# Contraction rate and noise floor of descent with momentum

## 1. Premises

I minimise the variational energy of a real wavefunction $\Psi_\theta(n)$, where $n$ labels configurations and $\theta$ collects $P$ real parameters. The Hamiltonian $\hat H$ is real and symmetric in this basis, and

$$E(\theta)=\frac{\sum_n\Psi(n)\,(\hat H\Psi)(n)}{\sum_n\Psi(n)^2}.$$

I define $O_\alpha$ by $\partial\Psi/\partial\theta_\alpha=O_\alpha\Psi$ and the local energy by $E_{\rm loc}=(\hat H\Psi)/\Psi$, and I write $\langle\cdot\rangle$ for the average with weight proportional to $\Psi^2$. Because $\hat H$ is symmetric, differentiating the numerator contributes $2\langle O_\alpha E_{\rm loc}\rangle$. Differentiating the denominator contributes $-2E\langle O_\alpha\rangle$. Since $\langle E_{\rm loc}\rangle=E$, the sum can be written

$$\frac{\partial E}{\partial\theta_\alpha}=\langle G_\alpha\rangle,\qquad G_\alpha=2\,(E_{\rm loc}-E)\,(O_\alpha-\langle O_\alpha\rangle).$$

The mean of $G$ over $N$ independent configurations is therefore an unbiased estimate of the gradient with covariance $C/N$, where $C$ is the covariance matrix of $G$ for one configuration. I idealise this estimator by taking the centring constants $E$ and $\langle O_\alpha\rangle$ as known and $C$ as independent of $\theta$. The derivation then rests on three premises.

**Premise 1: quadratic surface.** With $x=\theta-\theta_*$ the displacement from the minimum,

$$E=E_*+\tfrac12\,x^{\mathsf T}Ax.$$

The Hessian $A$ is symmetric, with eigenvalues $0<\mu=\lambda_1\le\dots\le\lambda_P=L$ and condition number $\kappa=L/\mu>1$. Parameter combinations that leave the normalised state unchanged are held fixed and are not counted in $P$.

**Premise 2: additive noise.** At step $k$ the estimated gradient is $g_k=Ax_k+\xi_k$. Conditional on all earlier steps, $\xi_k$ has zero mean and the constant covariance $C/N$. I write $\mathbb E$ for the average over this noise.

**Premise 3: heavy-ball update.** With constants $\eta>0$ and $0\le\beta<1$,

$$x_{k+1}=x_k-\eta\,g_k+\beta\,(x_k-x_{k-1}).\tag{1}$$

The run starts at rest from a given point, $x_{-1}=x_0$. Plain descent is the case $\beta=0$. In this convention the gradient carries no factor $1-\beta$.

## 2. Separation into modes

Let $u_i$ be orthonormal eigenvectors of $A$. I project (1) on one of them, dropping the index $i$ for the moment, and set $y_k=u^{\mathsf T}x_k$ and $\zeta_k=u^{\mathsf T}\xi_k$. This gives

$$y_{k+1}=a\,y_k-\beta\,y_{k-1}-\eta\,\zeta_k,\qquad a=1+\beta-\eta\lambda.\tag{2}$$

The noise $\zeta_k$ has variance $c/N$, with $c=u^{\mathsf T}Cu\ge0$. The excess energy is

$$E-E_*=\tfrac12\sum_i\lambda_i\,y_i^2.\tag{3}$$

Off-diagonal elements of $C$ in this basis correlate different modes, but (3) contains no product of different modes. I can therefore treat each mode separately without requiring that $C$ commute with $A$.

The mean $m_k=\mathbb E\,y_k$ obeys (2) without the noise term. Trying $m_k=z^k$ gives the characteristic equation

$$p(z)=z^2-az+\beta=0,\qquad z_++z_-=a,\qquad z_+z_-=\beta.\tag{4}$$

For distinct roots, $m_k$ is a combination of $z_+^k$ and $z_-^k$. A solution containing a single nonzero root $z$ would need $m_0=z\,m_{-1}$, and the start at rest would force $z=1$. That is excluded by $p(1)=\eta\lambda>0$, so for $\beta>0$ both roots are present whenever $m_0\ne0$. For $\beta=0$ the solution is $m_k=a^km_0$. For a double root $z$ the solution is linear in $k$ times $z^k$, and $m_{-1}=m_0$ fixes it as

$$m_k=m_0\,[1+(1-z)k]\,z^k.\tag{5}$$

I define the **contraction per step** $\rho$ as the largest modulus of any root of any mode. The $k$th root of the linear factor in (5) tends to one, so $\rho$ is the asymptotic factor by which the mean parameter error shrinks per step, for a start that displaces every mode. By (3), the excess energy at the mean parameters shrinks by $\rho^2$. For $\rho<1$ I also define the relaxation time, in steps,

$$\tau=-1/\ln\rho.$$

## 3. Where the roots lie

I need the condition for both roots of (4) to lie in the disc $|z|\le r$, with $r>0$. I claim it is

$$\beta\le r^2\qquad\text{and}\qquad|a|\le r+\beta/r.\tag{6}$$

There are two cases.

If $a^2<4\beta$, the roots are complex conjugates of modulus $\sqrt\beta$. They lie in the disc precisely when $\beta\le r^2$. The second inequality then holds by itself, because $|a|<2\sqrt\beta\le r+\beta/r$ by the inequality of arithmetic and geometric means.

If $a^2\ge4\beta$, the roots are real, and they cannot have opposite signs because their product is $\beta\ge0$. When both vanish, (6) is evident. Otherwise their moduli are $w\ge\sqrt\beta$ and $\beta/w$, so that $|a|=w+\beta/w$. The function $w+\beta/w$ increases for $w\ge\sqrt\beta$. Hence $w\le r$ is equivalent to $\sqrt\beta\le r$ together with $|a|\le r+\beta/r$, which completes the proof.

The same argument with strict inequalities and $r=1$ gives the condition for stability. It reads $|a|<1+\beta$, or $0<\eta\lambda<2(1+\beta)$. All modes are thus stable when

$$\varepsilon\equiv\frac{\eta L}{2(1+\beta)}<1.\tag{7}$$

## 4. The best contraction

Fix $0<r<1$. The coefficient $a$ decreases linearly with $\lambda$, so the upper limit on $a$ in (6) is tightest at $\lambda=\mu$ and the lower limit is tightest at $\lambda=L$. I use the factorisations

$$1+\beta\mp(r+\beta/r)=(1\mp r)(1\mp\beta/r).$$

The statement $\rho\le r$ is then equivalent to the three conditions

$$\beta\le r^2,\qquad\eta\mu\ge(1-r)(1-\beta/r),\qquad\eta L\le(1+r)(1+\beta/r).\tag{8}$$

The first makes $\beta/r\le r<1$, so every factor is positive. The second bounds the step from below and the third bounds it from above. A step that satisfies both exists precisely when

$$\kappa\le\frac{1+r}{1-r}\cdot\frac{1+\beta/r}{1-\beta/r}.\tag{9}$$

Both optima follow from (9).

**Plain descent.** With $\beta=0$ the second factor is one, and $\kappa\le(1+r)/(1-r)$ rearranges to $r\ge(\kappa-1)/(\kappa+1)$. At equality the allowed interval of steps closes to the single point $\eta=(1-r)/\mu$. Therefore

$$\boxed{\rho_{\rm pd}=\frac{\kappa-1}{\kappa+1}},\qquad\eta_{\rm pd}=\frac{2}{L+\mu}.\tag{10}$$

**Heavy ball.** At fixed $r$ the right side of (9) increases with $\beta$, so it is largest at the greatest permitted value, $\beta=r^2$. There (9) becomes

$$\kappa\le\left(\frac{1+r}{1-r}\right)^2,$$

which rearranges to $r\ge(\sqrt\kappa-1)/(\sqrt\kappa+1)$. No constant pair $(\eta,\beta)$ can do better than this. Equality is reached with $\beta=r^2$ and $\eta=(1-r)^2/\mu$, so

$$\boxed{\rho_{\rm hb}=\frac{\sqrt\kappa-1}{\sqrt\kappa+1}},\qquad\beta_{\rm hb}=\rho_{\rm hb}^2,\qquad\eta_{\rm hb}=\frac{4}{(\sqrt L+\sqrt\mu)^2}.\tag{11}$$

At this setting $a$ runs from $2\rho_{\rm hb}$ in the softest mode to $-2\rho_{\rm hb}$ in the stiffest. Every mode in between has complex roots of modulus $\rho_{\rm hb}$. The two end modes have the double roots $+\rho_{\rm hb}$ and $-\rho_{\rm hb}$ and follow (5). Because of the linear factor there, (11) is an asymptotic rate and does not bound each single step.

Using $\ln[(s+1)/(s-1)]=2\operatorname{artanh}(1/s)$ for $s>1$, I find the relaxation times

$$\tau_{\rm pd}=\frac{1}{2\operatorname{artanh}(1/\kappa)},\qquad\tau_{\rm hb}=\frac{1}{2\operatorname{artanh}(1/\sqrt\kappa)}.$$

For $\kappa\to\infty$ they behave as $\kappa/2$ and $\sqrt\kappa/2$.

## 5. The stationary fluctuations

I now restore the noise and assume (7). First I show that the second moments converge. Let $h_j$ solve the noise-free recurrence with $h_{-1}=0$ and $h_0=1$. By linearity, (2) has the solution

$$y_k=m_k-\eta\sum_{j=0}^{k-1}h_j\,\zeta_{k-1-j}.$$

Premise 2 makes the noise at any step uncorrelated with everything that precedes it, including the earlier noise. The cross terms in the square therefore average to zero, and

$$\mathbb E\,y_k^2=m_k^2+\frac{\eta^2c}{N}\sum_{j=0}^{k-1}h_j^2.\tag{12}$$

Both $m_k$ and $h_k$ are bounded by a linear function of $k$ times $\rho^k$, with $\rho<1$. The first term of (12) thus tends to zero and the sum converges. The same reasoning applies to $\mathbb E\,y_ky_{k-1}$. The limits

$$V=\lim_{k\to\infty}\mathbb E\,y_k^2,\qquad W=\lim_{k\to\infty}\mathbb E\,y_ky_{k-1}$$

exist and are independent of the starting point.

To find them I multiply (2) by $y_k$ and average. The noise term drops out, leaving $W=aV-\beta W$, or

$$W=\frac{aV}{1+\beta}.$$

Next I square (2) and average. Since $\zeta_k$ is uncorrelated with $y_k$ and $y_{k-1}$,

$$V=(a^2+\beta^2)V-2a\beta W+\frac{\eta^2c}{N}.$$

After eliminating $W$ and collecting the terms in $V$ on the left, the coefficient of $V$ is

$$1-\beta^2-a^2+\frac{2\beta a^2}{1+\beta}=\frac{1-\beta}{1+\beta}\left[(1+\beta)^2-a^2\right].$$

The bracket is a difference of squares, with factors $1+\beta-a=\eta\lambda$ and $1+\beta+a=2(1+\beta)-\eta\lambda$. Hence

$$V=\frac{\eta\,c\,(1+\beta)}{N(1-\beta)\,\lambda\,[2(1+\beta)-\eta\lambda]}.\tag{13}$$

## 6. The noise floor

I define the **noise floor** $\Delta E_\infty$ as the limit of $\mathbb E\,E(\theta_k)-E_*$. Inserting (13) in (3) cancels the factor $\lambda$ in the denominator and gives

$$\Delta E_\infty=\frac{\eta}{4N(1-\beta)}\sum_{i=1}^{P}\frac{c_i}{1-\dfrac{\eta\lambda_i}{2(1+\beta)}}.\tag{14}$$

This holds for every stable step under Premises 1 to 3. Each denominator in the sum lies between $1-\varepsilon$ and $1$, each $c_i$ is non-negative, and $\sum_ic_i=\operatorname{tr}C$ because the $u_i$ are an orthonormal basis. Replacing the denominators by one defines the small-step floor,

$$\boxed{\Delta E_0=\frac{\eta\operatorname{tr}C}{4N(1-\beta)}},\tag{15}$$

and the limits on the denominators give

$$\Delta E_0\le\Delta E_\infty\le\frac{\Delta E_0}{1-\varepsilon}.\tag{16}$$

So "small step" means $\varepsilon\ll1$, that is, $\eta L\ll2(1+\beta)$. The fraction of the floor that (15) misses is at most $\varepsilon$.

The Hessian has dropped out of (15). At small step the variance (13) of a mode is inversely proportional to its curvature, while its energy per unit variance is proportional to that curvature. The step and the momentum enter through one combination, the effective step

$$\eta_{\rm eff}=\frac{\eta}{1-\beta}.$$

Raising $\beta$ at fixed $\eta$ therefore raises $\Delta E_0$ by the factor $1/(1-\beta)$ over plain descent. If the update is instead written with $(1-\beta)\eta'$ multiplying the gradient, then $\eta'=\eta_{\rm eff}$ and (15) reads $\eta'\operatorname{tr}C/(4N)$.

## 7. Speed against floor

**The fastest settings are not small steps.** From (11),

$$1+\beta_{\rm hb}=\frac{2(\kappa+1)}{(\sqrt\kappa+1)^2},\qquad1-\beta_{\rm hb}=\frac{4\sqrt\kappa}{(\sqrt\kappa+1)^2}.$$

It follows that $\eta/[2(1+\beta)]=1/(L+\mu)$ for the setting (11), and the same value results from (10). In both cases $\varepsilon=\kappa/(\kappa+1)$, and the stiffest mode contributes $\kappa+1$ times as much to (14) as it does to (15). At these settings I must use (14).

The sum in (14) is the same for the two settings, so their floors are in the ratio of their effective steps. These are $1/\sqrt{\mu L}$ for the heavy ball and $2/(L+\mu)$ for plain descent. At equal $N$, and for any nonzero $C$,

$$\frac{\Delta E_\infty^{\rm hb}}{\Delta E_\infty^{\rm pd}}=\frac{\kappa+1}{2\sqrt\kappa}.\tag{17}$$

For large $\kappa$ the relaxation is faster by $\sqrt\kappa$ and the floor is higher by $\sqrt\kappa/2$.

**A bound for all stable settings.** For the softest mode, (4) gives $\eta\mu=p(1)=(1-z_+)(1-z_-)$ and $1-\beta=1-z_+z_-$. Dividing one by the other,

$$\frac{1}{\eta_{\rm eff}\,\mu}=\frac12\left[\frac{1+z_+}{1-z_+}+\frac{1+z_-}{1-z_-}\right]\le\frac{1+\rho}{1-\rho}.$$

The last step uses $|1+z|\le1+\rho$ and $|1-z|\ge1-\rho$. With $\rho=e^{-1/\tau}$ the ratio $(1-\rho)/(1+\rho)$ equals $\tanh(1/2\tau)$, where $1/2\tau$ means $1/(2\tau)$. Then (15) and (16) yield

$$\Delta E_\infty\ge\Delta E_0\ge\frac{\operatorname{tr}C}{4N\mu}\tanh\frac{1}{2\tau}.\tag{18}$$

The second inequality becomes an equality when the softest mode has the double root $z_+=z_-=\rho$. I call this critical damping. It is obtained with

$$\beta=r^2,\qquad\eta=\frac{(1-r)^2}{\mu},\qquad\rho_{\rm hb}\le r<1.\tag{19}$$

These values satisfy (8) and give $\rho=r$, with $\eta_{\rm eff}=(1-r)/[\mu(1+r)]$.

By (8), plain descent reaches the same contraction, provided $r\ge\rho_{\rm pd}$, with a smallest step of $\eta=(1-r)/\mu$. Its $\Delta E_0$ is then $1+r$ times that of (19). At equal contraction and equal $N$, momentum thus lowers the small-step floor by less than a factor of two. It also opens the range $\rho_{\rm hb}\le\rho<\rho_{\rm pd}$, which plain descent cannot reach.

**Cost in samples.** The floor is proportional to $1/N$, so a target floor $\delta$ requires $N_\delta=N\Delta E_\infty/\delta$ samples per step. By (18), the number of samples drawn during one relaxation time obeys

$$N_\delta\,\tau\ge\frac{\operatorname{tr}C}{4\mu\delta}\,\tau\tanh\frac{1}{2\tau}.\tag{20}$$

The right side tends to $\operatorname{tr}C/(8\mu\delta)$ as $\tau\to\infty$.

## 8. Illustration: a correlator product state on 98 sites

I take the Hubbard model with nearest-neighbour hopping $t$ and on-site repulsion $U$ on the periodic square cluster spanned by $(7,7)$ and $(7,-7)$, which has 98 sites. The trial state is a fixed real determinant $\Phi$ multiplied by a correlator on every $2\times2$ plaquette $q$:

$$\Psi_\theta(n)=\Phi(n)\prod_q\exp\theta_{n_q}.$$

Here $n_q$ is the occupation pattern of the plaquette, and all plaquettes share one table of parameters. Each site has four states, so the table has 256 entries, and $O_\alpha(n)$ counts the plaquettes that show pattern $\alpha$. A common shift of all entries changes the normalisation and nothing else. I hold such redundant combinations fixed, as Premise 1 requires. The parameters are dimensionless, so $A$ has the unit $t$, $C$ the unit $t^2$ and $\eta$ the unit $1/t$.

The interaction, the filling and $\Phi$ enter the results through $A$ and $C$. For these two matrices I assume a model, and every number below belongs to that model:

- The number of free directions is assumed to be $P$ = 200.
- The extreme curvatures are assumed to be $\mu$ = 0.1 $t$ and $L$ = 100 $t$, so that $\kappa$ = 1000.
- The curvatures are assumed to be spaced geometrically, $\lambda_i=\mu\,\kappa^{(i-1)/(P-1)}$.
- The noise is assumed to follow $c_i=\gamma\lambda_i$ with $\gamma$ = 5 $t$, which gives $\operatorname{tr}C$ = 1.46 × 10⁴ $t^2$.

I use $N$ = 10000 samples per step and set the target floor $\delta$ at 0.0001 $t$ per site. Equations (10) and (11) give $\rho_{\rm pd}$ = 0.9980 and $\rho_{\rm hb}$ = 0.9387. I compare five settings:

1. The fastest plain descent, (10).
2. The fastest heavy ball, (11).
3. Critical damping, (19), with $r=1-1/\sqrt\kappa$, which means $\eta=1/L$.
4. Plain descent with $\eta=1/(10L)$, for which $\rho=1-\eta\mu$.
5. Critical damping, (19), with the same $\rho$ as setting 4.

The floors in the table come from (15) and (14). They are given per site, in units of $t$.

| Setting | $\eta t$ | $\beta$ | $\tau$ (steps) | $\Delta E_0$ per site | $\Delta E_\infty$ per site | $N_\delta\tau$ |
|---|---|---|---|---|---|---|
| 1 | 0.0200 | 0 | 500 | 7.46 × 10⁻⁵ | 0.00284 | 1.42 × 10⁸ |
| 2 | 0.0376 | 0.8811 | 15.8 | 0.00118 | 0.0449 | 7.10 × 10⁷ |
| 3 | 0.0100 | 0.9378 | 31.1 | 6.00 × 10⁻⁴ | 6.96 × 10⁻⁴ | 2.17 × 10⁶ |
| 4 | 0.00100 | 0 | 1.00 × 10⁴ | 3.74 × 10⁻⁶ | 3.83 × 10⁻⁶ | 3.83 × 10⁶ |
| 5 | 1.00 × 10⁻⁷ | 0.9998 | 1.00 × 10⁴ | 1.87 × 10⁻⁶ | 1.87 × 10⁻⁶ | 1.87 × 10⁶ |

Setting 2 relaxes 31.6 times faster than setting 1, and its floor is 15.8 times higher, in agreement with (17). In both, the floor exceeds the small-step value by a factor of 38.0, and the stiffest mode alone supplies 89.9 percent of it.

Settings 4 and 5 are small steps. In setting 4, $\Delta E_\infty/\Delta E_0$ = 1.026, within the upper limit 1.053 set by (16). The small-step floors of the two settings are in the ratio $1+\rho$ = 1.9999. The cost of setting 5 agrees, to the figures shown, with the limiting value of (20), which is 1.87 × 10⁶ samples per relaxation time.

Setting 3 has $\varepsilon$ = 0.258, against 0.999 for setting 2. Its relaxation time is 1.97 times that of setting 2, while its floor is lower by a factor of 64.5. It reaches the target floor with 6.96 × 10⁴ samples per step, at a cost per relaxation time that is 1.16 times the lower bound (20).

The full floor (14) at critical damping (19) is compared in the figure with the lower bound (18), both per site and as functions of $\tau$, for $\kappa$ = 1000 and $N$ = 10000, with the five settings as points. It follows the bound closely at long relaxation times and rises steeply above it only as $\tau$ approaches $\tau_{\rm hb}$ = 15.8 steps, where (19) becomes setting 2. Plain descent cannot reach times below $\tau_{\rm pd}$ = 500 steps; it lies far above the bound in setting 1, and still a factor of 2.05 above it in setting 4.

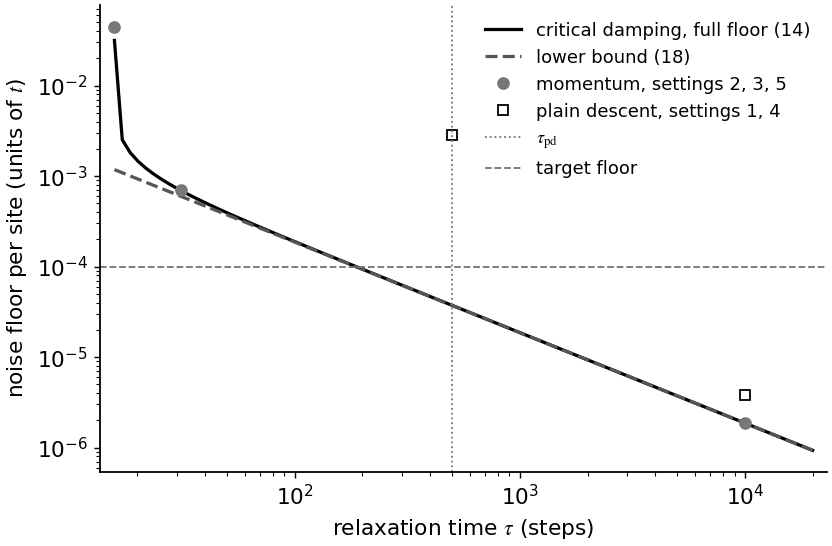

